Dear Clara,

Silane and disilane both leave fragments at masses 28 to 32, and nitrogen adds to mass 28. Your question was what the summed ion currents say about the three partial pressures, and how far current errors are magnified on the way. Here is a worked case.

## The problem

Take a model analyser in which ion currents add and are proportional to partial pressure:

$$I_i=K_{iS}\,p_S+K_{iD}\,p_D+K_{iN}\,p_N+\text{error}_i .$$

The labels $S$, $D$, $N$ stand for silane, disilane and nitrogen. The sensitivities $K$ below are assumed and treated as free of error; in the model, nitrogen contributes at mass 28 alone. The currents were made for this exercise and rounded as data are. Their errors are taken as independent, with zero mean and the stated standard deviations $\sigma_i$, rounding included.

| Mass | $K_{iS}$ (nA/Pa) | $K_{iD}$ (nA/Pa) | $K_{iN}$ (nA/Pa) | $I_i$ (nA) | $\sigma_i$ (nA) |
|---|---|---|---|---|---|
| 28 | 250 | 300 | 900 | 1.32 | 0.02 |
| 29 | 300 | 360 | 0 | 1.04 | 0.01 |
| 30 | 1000 | 800 | 0 | 2.95 | 0.02 |
| 31 | 800 | 760 | 0 | 2.53 | 0.02 |
| 32 | 80 | 60 | 0 | 0.23 | 0.01 |

Find the three partial pressures, their standard deviations, and the standard deviation of $p_S+p_D$.

## Why an angle sets the error

Divide each row by its $\sigma_i$. The data become a vector $y$ with $y_i=I_i/\sigma_i$, and each gas has a column $a_j$ with entries $K_{ij}/\sigma_i$. Every component of $y$ now has unit variance. Weighted least squares minimises $|y-\sum_k a_k p_k|^2$, so the residual at the minimum is perpendicular to every column.

Let the columns be linearly independent. Split $a_j=q_j+r_j$, where $q_j$ lies in the span of all the other columns and $r_j$ is perpendicular to that span. Since $r_j=a_j-q_j$ is a combination of columns, the residual is perpendicular to it too. Hence

$$r_j\cdot y=\sum_k (r_j\cdot a_k)\,\hat p_k=|r_j|^2\,\hat p_j,\qquad \hat p_j=\frac{r_j\cdot y}{|r_j|^2}.$$

The terms with $k\neq j$ vanish, and $r_j\cdot a_j=|r_j|^2$. With unit variances in $y$, the variance of $\hat p_j$ is $|r_j|^2/|r_j|^4$. If $\phi_j$ is the angle between $a_j$ and the span of the others, then $|r_j|=|a_j|\sin\phi_j$, and

$$u_j^2\equiv\operatorname{var}\hat p_j=\frac{1}{|a_j|^2\sin^2\phi_j}.$$

Were the other pressures known, the same argument with no other columns would give $1/|a_j|^2$. Overlap therefore multiplies the standard deviation by $1/\sin\phi_j$.

## Solving for the pressures

The nitrogen column points along the mass 28 axis. Both $r_S$ and $r_D$ are perpendicular to it, so they have no mass 28 component: silane and disilane are determined by masses 29 to 32. Write $s$, $d$ and $y'$ for the parts of $a_S$, $a_D$ and $y$ at those four masses. There

$$r_S=s-\frac{s\cdot d}{|d|^2}\,d,\qquad r_D=d-\frac{s\cdot d}{|s|^2}\,s .$$

With $\theta$ the angle between $s$ and $d$, and $\Delta=|s|^2|d|^2-(s\cdot d)^2=|s|^2|d|^2\sin^2\theta$, the estimates are

$$\hat p_S=\frac{|d|^2\,(s\cdot y')-(s\cdot d)(d\cdot y')}{\Delta},\qquad \hat p_D=\frac{|s|^2\,(d\cdot y')-(s\cdot d)(s\cdot y')}{\Delta}.$$

Their variances are $u_S^2=|d|^2/\Delta$ and $u_D^2=|s|^2/\Delta$. The residual is perpendicular to the nitrogen column, so it vanishes at mass 28:

$$\hat p_N=\frac{I_{28}-K_{28,S}\,\hat p_S-K_{28,D}\,\hat p_D}{K_{28,N}} .$$

The error of $I_{28}$ is independent of those in $\hat p_S$ and $\hat p_D$. With $c_{SD}$ their covariance,

$$u_N^2=\frac{\sigma_{28}^2+K_{28,S}^2u_S^2+K_{28,D}^2u_D^2+2K_{28,S}K_{28,D}\,c_{SD}}{K_{28,N}^2}.$$

The estimator formula gives $c_{SD}=r_S\cdot r_D/(|r_S|^2|r_D|^2)$. Inserting the two vectors yields $c_{SD}=-(s\cdot d)/\Delta$.

| Gas | $\hat p_j$ (mPa) | $u_j$ (mPa) | $\phi_j$ (degrees) | $1/\sin\phi_j$ |
|---|---|---|---|---|
| Silane | 1.91 | 0.0887 | 8.98 | 6.41 |
| Disilane | 1.30 | 0.0954 | 8.89 | 6.47 |
| Nitrogen | 0.501 | 0.0238 | 69.2 | 1.07 |

These angles use all five masses, including the mass 28 entries in $|a_j|$. The sum of squared normalised residuals is 0.389. Its expectation is 2, since five data and three fitted pressures leave two directions for the residual.

## Which reading does the damage?

The estimator also tells you what an error in one current does. Raising $I_i$ by one $\sigma_i$ shifts $\hat p_j$ by $r_{ij}/|r_j|^2$, where $r_{ij}$ is the component of $r_j$ at mass $i$:

| Mass raised by one $\sigma_i$ | Shift of $\hat p_S$ (mPa) | Shift of $\hat p_D$ (mPa) |
|---|---|---|
| 28 | 0 | 0 |
| 29 | −0.0648 | 0.0771 |
| 30 | 0.0591 | −0.0537 |
| 31 | −0.00285 | 0.0117 |
| 32 | 0.0128 | −0.0122 |

The squares in each column add up to $u_j^2$. Masses 29 and 30 together supply 97.8 percent of the silane variance. A high reading at mass 29 moves pressure from silane to disilane; a high reading at mass 30 moves it back.

This exchange between silane and disilane can be seen in the plane of their pressures, where each line holds the pairs $(p_S,p_D)$ that reproduce one measured current exactly, with the sensitivities and currents of the first table. The lines have similar slopes and cross at narrow angles near the least-squares estimate. A higher $I_{29}$ lifts its line, and the crossing with the steeper line of mass 30 slides towards less silane and more disilane.

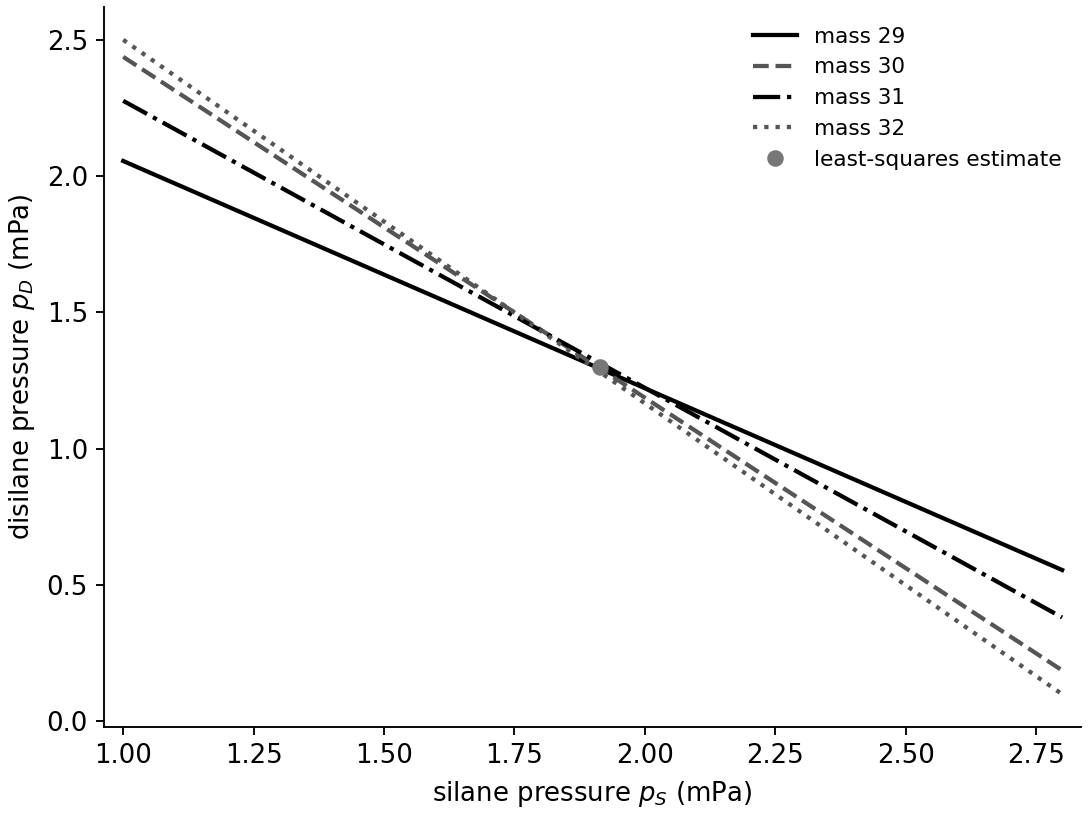

## What the data do fix well

The correlation coefficient of the two silicon-hydride pressures is $c_{SD}/(u_Su_D)=-\cos\theta$, here −0.987. Their errors largely cancel in the sum:

$$\operatorname{var}(\hat p_S+\hat p_D)=u_S^2+u_D^2+2c_{SD}=\frac{|s-d|^2}{\Delta}.$$

The result is $\hat p_S+\hat p_D=$ 3.215 mPa with a standard deviation of 0.016 mPa, smaller than that of either pressure alone. Adding the variances without the covariance would have given 0.130 mPa.

Would an independent, error-free value of the nitrogen pressure rescue the separation? It removes one column from the span and restores mass 28 to the comparison of silane with disilane. With $\theta_5$ the angle between the full columns $a_S$ and $a_D$, the silane standard deviation becomes $1/(|a_S|\sin\theta_5)$, or 0.0850 mPa instead of 0.0887 mPa. In this model, the remaining error comes from the likeness of the two hydride patterns.

Yours,

Martin